# Final size of a gas-filled bond void

## Result

A spherical void closes off in a hot metal bond at radius $a_0$ and traps an insoluble ideal gas at pressure $p_0$. It comes to rest at the radius $a$ that solves

$$P+\frac{2\gamma}{a}=p_0\left(\frac{a_0}{a}\right)^3 .\tag{1}$$

Without applied pressure this gives

$$a_*=\sqrt{\frac{p_0a_0^3}{2\gamma}} .\tag{2}$$

The void reaches this radius by shrinking if $p_0<P+2\gamma/a_0$.

If each gas molecule excludes a volume $b$, the resting radius solves

$$\left(P+\frac{2\gamma}{a}\right)(a^3-c^3)=p_0(a_0^3-c^3),\qquad c^3=\frac{p_0b}{kT+p_0b}\,a_0^3 .\tag{3}$$

**Premises and conventions**

- Pressures are absolute, and $P\ge 0$ is the hydrostatic pressure in the metal far from the void.
- The metal extends without bound around the void, keeps its volume, and flows or diffuses until no shear stress is left.
- The surface energy per area $\gamma>0$ is isotropic and independent of $a$.
- The temperature $T$ and the number $N$ of trapped molecules stay fixed, and the gas does not react with the metal.
- $k$ is the Boltzmann constant, and $p_0$ is the pressure inside the void at $T$ at the moment of closure.

**Model Al–Al bond**

| Quantity | Value | Status |
|---|---|---|
| Gas pressure at closure $p_0$ | 0.1 Pa | given |
| Temperature $T$ | 700 K | given |
| Radius at closure $a_0$ | 2000 nm | given |
| Pressure during the bonding hold $P$ | 30 MPa | given |
| Surface energy $\gamma$ | 1 J/m² | assumed |
| Excluded volume per molecule $b$ | 0.05 nm³ | assumed |

For these data, equation (2) gives 0.632 nm. That sphere is smaller than the volume excluded by its own gas molecules, so the ideal-gas premise contradicts itself here. Equation (3) gives a final radius of 1.69 nm after the applied pressure is removed at $T$. Both radii belong to the model, since they rest on assumed parameters.

The six problems below prove these statements in order.

## Problem 1: The pressure balance

**Problem.** Show that a void with trapped ideal gas can rest where equation (1) holds.

**Answer.** The energy that governs the void at fixed $T$ and $P$ is, up to a constant,

$$\Phi(a)=4\pi\gamma a^2+\frac{4\pi}{3}Pa^3-4\pi p_0a_0^3\ln\frac{a}{a_0},$$

and its slope is

$$\Phi'(a)=4\pi a^2\left[P+\frac{2\gamma}{a}-p_0\left(\frac{a_0}{a}\right)^3\right].\tag{4}$$

**Solution.** Three terms change with the radius.

1. The surface contributes $\gamma A$ with $A=4\pi a^2$.
2. The metal keeps its volume. When the void grows by $dV$, the far boundary therefore moves outward by the same volume and does work $P\,dV$ against the applied pressure. This contributes $PV$ with $V=4\pi a^3/3$.
3. The gas does work $p\,dV$ as the void grows, so its free energy changes by $-p\,dV$.

With $N$ and $T$ fixed, Boyle's law gives $p=p_0(a_0/a)^3$. The gas term is then

$$-\int_{a_0}^{a}p_0\left(\frac{a_0}{r}\right)^3 4\pi r^2\,dr=-4\pi p_0a_0^3\ln\frac{a}{a_0}.$$

The sum of the three terms is $\Phi$. Differentiation gives

$$\Phi'(a)=8\pi\gamma a+4\pi Pa^2-\frac{4\pi p_0a_0^3}{a},$$

and taking out the factor $4\pi a^2$ gives equation (4). The void rests where $\Phi'=0$. Since $4\pi a^2>0$, the bracket must vanish, which is equation (1).

## Problem 2: One resting radius, and the direction of motion

**Problem.** Show that equation (1) has one positive solution, that the void is stable there, and find when the void shrinks towards it.

**Answer.** There is one positive root $a_f$, and it is the minimum of $\Phi$. The void shrinks if

$$p_0<P+\frac{2\gamma}{a_0},\tag{5}$$

and grows if the inequality is reversed.

**Solution.** Multiply equation (1) by $a^3$ and collect the terms in

$$f(a)=Pa^3+2\gamma a^2-p_0a_0^3,\qquad \Phi'(a)=\frac{4\pi}{a}f(a).$$

For $a>0$ the derivative $f'(a)=3a^{2}P+4\gamma a$ is positive. The function starts at $-p_0a_0^3<0$ and grows without bound, so it crosses zero once.

Below the root $\Phi$ falls with $a$, and above it $\Phi$ rises. The root is therefore the minimum. The curvature there follows from $f(a_f)=0$:

$$\Phi''(a_f)=\frac{4\pi}{a_f}f'(a_f)=4\pi(3a_fP+4\gamma)>0 .$$

The metal relaxes in the direction that lowers $\Phi$. A void that starts at $a_0$ shrinks if $f(a_0)>0$. Division of this condition by $a_0^3$ gives inequality (5).

The trapped gas prevents full closure: for any $p_0>0$ the root is positive.

## Problem 3: No applied pressure

**Problem.** Find the final radius for $P=0$, the gas pressure there, and the dependence on the radius at closure.

**Answer.** The radius is $a_*$ of equation (2), the gas pressure is $2\gamma/a_*$, and $a_*\propto a_0^{3/2}$.

**Solution.** With $P=0$, the condition $f(a)=0$ reads $2\gamma a^2=p_0a_0^3$. Its positive root is equation (2). Equation (1) then gives the gas pressure $2\gamma/a_*$.

At fixed $p_0$ and $\gamma$ the radius scales as $a_0^{3/2}$. The relative size is

$$\frac{a_*}{a_0}=\sqrt{\frac{p_0a_0}{2\gamma}},$$

which is below 1 exactly when $p_0<2\gamma/a_0$, in agreement with inequality (5). Of two voids that close at the same pressure, the smaller one shrinks by the larger factor.

## Problem 4: With applied pressure

**Problem.** Solve equation (1) in closed form for $P>0$ and find its limits for weak and strong applied pressure.

**Answer.** Let

$$s=\frac{Pa_*}{2\gamma},\qquad y=\frac{a_*}{a}.$$

Then $y^3-y=s$, and the positive root is

$$y=\frac{2}{\sqrt3}\cos\left[\frac13\arccos\left(s\,\frac{3\sqrt3}{2}\right)\right]\quad\text{for } s\le\frac{2}{3\sqrt3}.$$

For larger $s$, $\cos$ and $\arccos$ are replaced by $\cosh$ and $\operatorname{arcosh}$. The limits are

$$a\simeq a_*-\frac{Pa_*^2}{4\gamma}\quad(s\to0),\qquad a\simeq a_0\left(\frac{p_0}{P}\right)^{1/3}\quad(s\to\infty).$$

**Solution.** Equation (2) allows $p_0a_0^3$ to be written as $2\gamma a_*^2$. Equation (1) becomes

$$P+\frac{2\gamma}{a}=\frac{2\gamma a_*^2}{a^3}.$$

Multiplication by $a_*/(2\gamma)$ gives $s+y=y^3$.

Set $y=(2/\sqrt3)\cos\theta$. Then

$$y^3-y=\frac{2}{3\sqrt3}\left(4\cos^3\theta-3\cos\theta\right)=\frac{2}{3\sqrt3}\cos3\theta .$$

This equals $s$ if $\cos3\theta=s\,\frac{3\sqrt3}{2}$. The principal value of $\arccos$ puts $\theta$ between 0 and $\pi/6$, so $y$ is positive and is the root sought. The identity $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ covers larger $s$ in the same way.

For small $s$, put $y=1+\delta$. To first order $y^3-y=2\delta$, so $\delta=s/2$ and $a\simeq a_*(1-s/2)$. Inserting $s$ gives the first limit.

For large $s$, the term $y^3$ dominates $y$, so $y\simeq s^{1/3}$. Then

$$a\simeq a_*\left(\frac{2\gamma}{Pa_*}\right)^{1/3}=\left(\frac{2\gamma a_*^2}{P}\right)^{1/3}=a_0\left(\frac{p_0}{P}\right)^{1/3},$$

which is Boyle's law without surface energy.

For any $P>0$, the relation $y^3=y+s>y$ gives $y>1$ and therefore $a<a_*$. Applied pressure makes the resting void smaller. If the pressure is removed while the metal can still relax at $T$, the void grows back to $a_*$.

## Problem 5: Molecules that take up room

**Problem.** Replace the ideal gas law by $p(V-Nb)=NkT$. Derive equation (3), and find when the molecules' own volume sets the final size.

**Answer.** Equation (3) has one root with $a>c$, where $c$ is the radius of a sphere of volume $Nb$. A shrinking void ends larger than equation (1) predicts. For $P=0$ the controlling number is

$$\lambda=\frac{p_0(a_0^3-c^3)}{2\gamma c^2}.$$

For $\lambda\ll1$ the radius is

$$a\simeq c\left(1+\frac{\lambda}{3}\right),\tag{6}$$

and for $\lambda\gg1$ it is $a\simeq c\sqrt\lambda$.

**Solution.** At closure $p_0(V_0-Nb)=NkT$ with $V_0=4\pi a_0^3/3$. This gives

$$N=\frac{p_0V_0}{kT+p_0b}.$$

From $4\pi c^3/3=Nb$ follows the expression for $c^3$ in equation (3). At a later radius the gas pressure is

$$p=\frac{NkT}{V-Nb}=p_0\,\frac{a_0^3-c^3}{a^3-c^3}.$$

The energy argument of Problem 1 holds for any gas with pressure $p(V)$, so the balance is $P+2\gamma/a=p$. This is equation (3).

Its left side, $h(a)=(P+2\gamma/a)(a^3-c^3)$, has the derivative

$$h'(a)=3a^{2}P+2\gamma\left(2a+\frac{c^3}{a^2}\right)>0 .$$

It rises from zero at $a=c$ without bound, so there is one root above $c$.

Now let $a_i$ be the root of equation (1) for a shrinking void. There the ideal gas pressure $p_i=P+2\gamma/a_i$ exceeds $p_0$, and $p_ia_i^3=p_0a_0^3$. Hence

$$h(a_i)=p_0a_0^3-p_ic^3<p_0(a_0^3-c^3).$$

If $a_i>c$, the rise of $h$ puts the root of equation (3) above $a_i$. If $a_i\le c$, the same follows from $a>c$.

For $P=0$, put $x=a/c$. Equation (3) becomes

$$x^3-1=\lambda x .\tag{7}$$

For small $\lambda$, put $x=1+\delta$. To first order $3\delta=\lambda$, which gives equation (6). For large $\lambda$ the 1 drops out and $x\simeq\sqrt\lambda$. Then $a^2\simeq p_0(a_0^3-c^3)/(2\gamma)$, which becomes equation (2) when $c\ll a_0$.

With $\beta=p_0b/(kT+p_0b)$ and $c=\beta^{1/3}a_0$, the controlling number is

$$\lambda=\frac{p_0(1-\beta)}{2\gamma\beta^{2/3}}\,a_0 .$$

It is proportional to $a_0$. The value $\lambda=1$ marks the crossover radius at closure

$$a_\times=\frac{2\gamma\beta^{2/3}}{p_0(1-\beta)}.\tag{8}$$

Far below $a_\times$ the final radius is proportional to $a_0$. Far above it, the final radius follows the power $a_0^{3/2}$ of the ideal gas.

## Problem 6: Al–Al voids sealed at 0.1 Pa

**Problem.** Find the final void radius in the model Al–Al bond, first during the hold under pressure and then after the pressure is removed at $T$.

**Answer.** The void rests at 1.686 nm during the hold and at 1.689 nm afterwards.

**Solution.**

*Direction.* At closure $2\gamma/a_0$ is 1 MPa, which exceeds $p_0$. Inequality (5) holds with and without applied pressure, so the void shrinks.

*Ideal gas.* Equation (2) gives $a_*$ = 0.632 nm. The ideal gas law sets the molecular density at this radius to $2\gamma/(a_*kT)$. The excluded volume divided by the void volume is then

$$\frac{2\gamma b}{a_*kT},$$

which equals 16.4. A value above 1 means that the molecules need more room than the void offers. Applied pressure would make the ideal void smaller still, by Problem 4. Equation (3) has to take over.

*Molecules and their volume.* The void holds $N$ = 347 molecules on average. Their excluded volume fills a sphere of radius $c$ = 1.61 nm, which is a lower bound on the final radius.

*After unloading.* The controlling number is $\lambda$ = 0.155. The root of equation (7) is $x$ = 1.052, so $a=cx$ = 1.689 nm. The approximation (6) gives 1.689 nm. The gas pressure at rest is $2\gamma/a$ = 1180 MPa.

*During the hold.* With $\sigma=Pc/(2\gamma)$, equation (3) in the variable $x=a/c$ reads

$$(1+\sigma x)(x^3-1)=\lambda x .$$

Here $\sigma$ = 0.0241, and the root gives $a$ = 1.686 nm. Removal of the applied pressure at $T$ lets the void grow by 0.0020 nm.

*Other radii at closure.* Equation (8) gives $a_\times$ = 1.29 × 10⁴ nm. The radii in the table lie below it. The last column is the root of equation (7) times $c$, without applied pressure.

| $a_0$ (nm) | $N$ | $a_*$, ideal gas (nm) | Final $a$, equation (3) (nm) |
|---|---|---|---|
| 1000 | 43.3 | 0.224 | 0.824 |
| 2000 | 347 | 0.632 | 1.69 |
| 4000 | 2770 | 1.79 | 3.54 |

Each doubling of $a_0$ multiplies the ideal radius by $2^{3/2}$. The final radius from equation (3) grows by a factor between 2 and $2^{3/2}$, because $c$ doubles and the root $x$ of equation (7) rises with $\lambda$ more slowly than $\sqrt\lambda$. The last point follows from $x^2=\lambda+1/x$: the ratio $x^2/\lambda=1+1/(\lambda x)$ falls as $\lambda$ rises.

The final radius from equation (3) is compared with the ideal-gas radius $a_*$ and the excluded-volume radius $c$ as $a_0$ varies, for $P=0$, $p_0$ = 0.1 Pa, $T$ = 700 K, $\gamma$ = 1 J/m² and $b$ = 0.05 nm³. Far below $a_\times$ the final radius follows $c$, while the ideal-gas radius falls below it. Far above $a_\times$ the final radius approaches $a_*$.

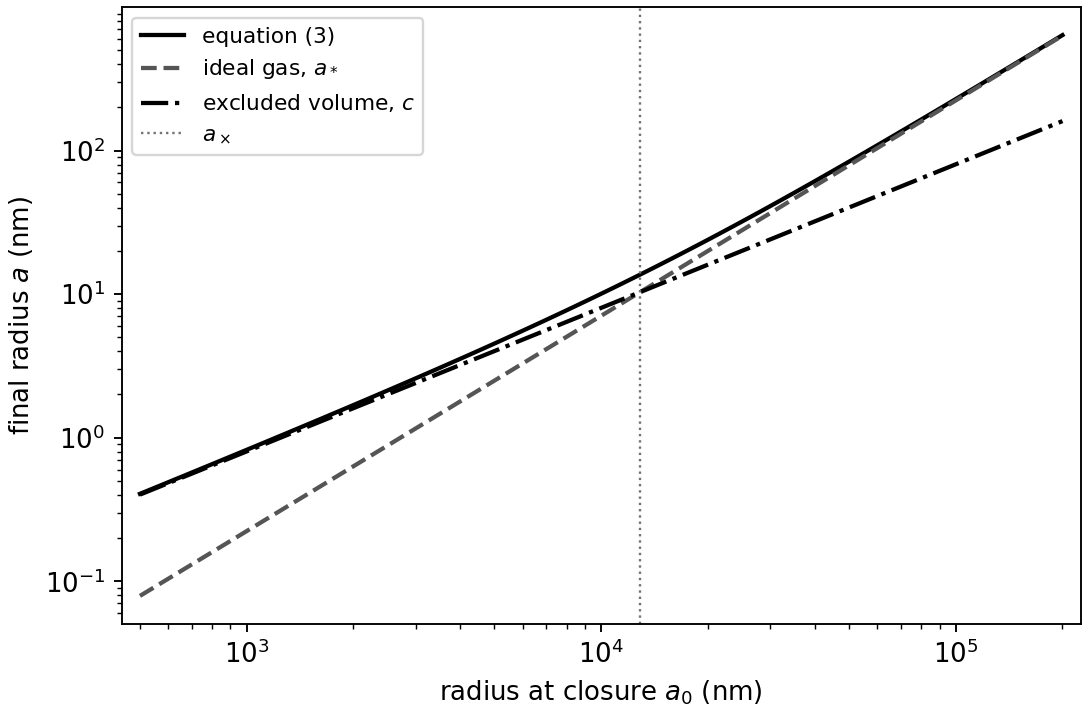

For the void that closes at 2000 nm, the ratio of final to initial volume is 6.02 × 10⁻¹⁰.